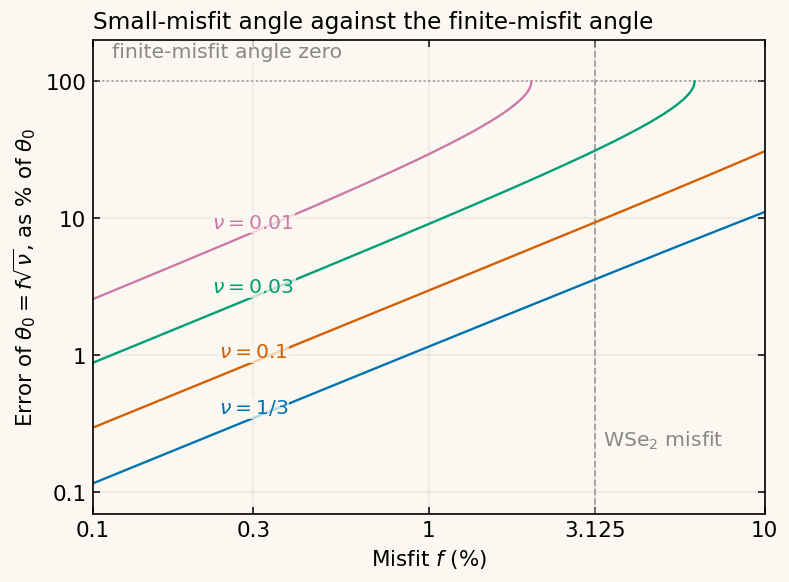

**Task.** Cover the four coloured labels. The curves belong to flat triangular monolayers with two-dimensional Poisson ratios $\nu=1/3$, $0.1$, $0.03$ and $0.01$, in no particular order. Each layer lies on a rigid triangular substrate whose lattice constant is smaller by the misfit $f=a_o/a_s-1$, with $a_o$ for the layer and $a_s$ for the substrate.

1. Assign a Poisson ratio to each colour from the shapes alone.
2. Estimate the misfit at which the orange layer would stop rotating, a point outside the frame.

The small-misfit rule puts the layer's axes at an angle $\theta_0=f\sqrt\nu$ to the substrate's. The curves show how far this overshoots the angle $\theta$ from linear elastic response at finite misfit. Both angles assume an infinite, isotropic layer and a substrate potential so weak that the modulation it causes, as a phase, is small compared with $\nu$ as well as with one.

**Reasoning.** Start at the dotted line. An error of 100% means $\theta=0$: the layer has returned to alignment. Two curves reach that line inside the frame, and they arrive vertically. Such an ending suggests a square root running out, and the expansion for small $\nu$ and $f$ confirms it:

$$\theta^2\simeq \nu f^2\left(1-\frac{f}{2\nu}\right),\qquad \text{error}\simeq 1-\sqrt{1-\frac{f}{2\nu}} .$$

The first term is the reward for rotating. A rotated strain wave can contract sideways where it is stretched, and a layer with a small Poisson ratio gains little from this. The finite-misfit correction then cancels the preference early. The curve that ends first therefore has the smallest $\nu$, and the order from left to right at any fixed error is the order of increasing $\nu$: pink, teal, orange, blue.

The same expression also gives numbers. The error depends only on $f/\nu$, so on a logarithmic misfit axis a change of $\nu$ slides the curve sideways without changing its form. An error of 10% requires $f/2\nu=1-0.9^2=0.19$, or $f=0.38\,\nu$. Follow the horizontal grid line at 10. Orange crosses it just to the right of the dashed WSe$_2$ line, at about 3.3%, which gives $\nu\approx0.033/0.38\approx0.09$. The matching entry in the list is $0.1$. Blue crosses near 9% and gives about $0.24$. That is a poor value for $1/3$, because $\nu$ is no longer small, but it still picks out the right entry.

Now use the sliding to find the missing end. Teal crosses the 10% line near $f=1.1\%$, so orange is the teal curve moved right by a factor of $3.3/1.1=3$. Read the misfit at which teal meets the dotted line and multiply it by three. The result should be a little under 20%.

The figure offers a test of this step. Pink crosses the 10% line near 0.37%, again a factor of about three from teal. Multiply the misfit at pink's end by three and compare it with teal's end: they agree to within the precision of reading.

**How good is the estimate?** Without the expansion, linear response for the isotropic layer puts the end of rotation at

$$f_c=\frac{2\nu}{1-\nu},$$

which for $\nu=0.1$ is $0.2/0.9\approx22\%$. The slid curve stops short because the terms it neglects are of relative order $\nu$ and $f$, and near orange's end neither is negligible. At that misfit the moiré wave is only about 5.5 substrate row spacings long, so a real lattice, whose stiffness changes at short wavelengths, could stop rotating elsewhere.

**Answer.** Pink $0.01$, teal $0.03$, orange $0.1$, blue $1/3$. The orange layer stops rotating at a misfit of roughly 20%. For the small-misfit rule, "small" means small compared with $\nu$: pink has lost its rotation entirely at a misfit where blue is still within a few per cent of the rule.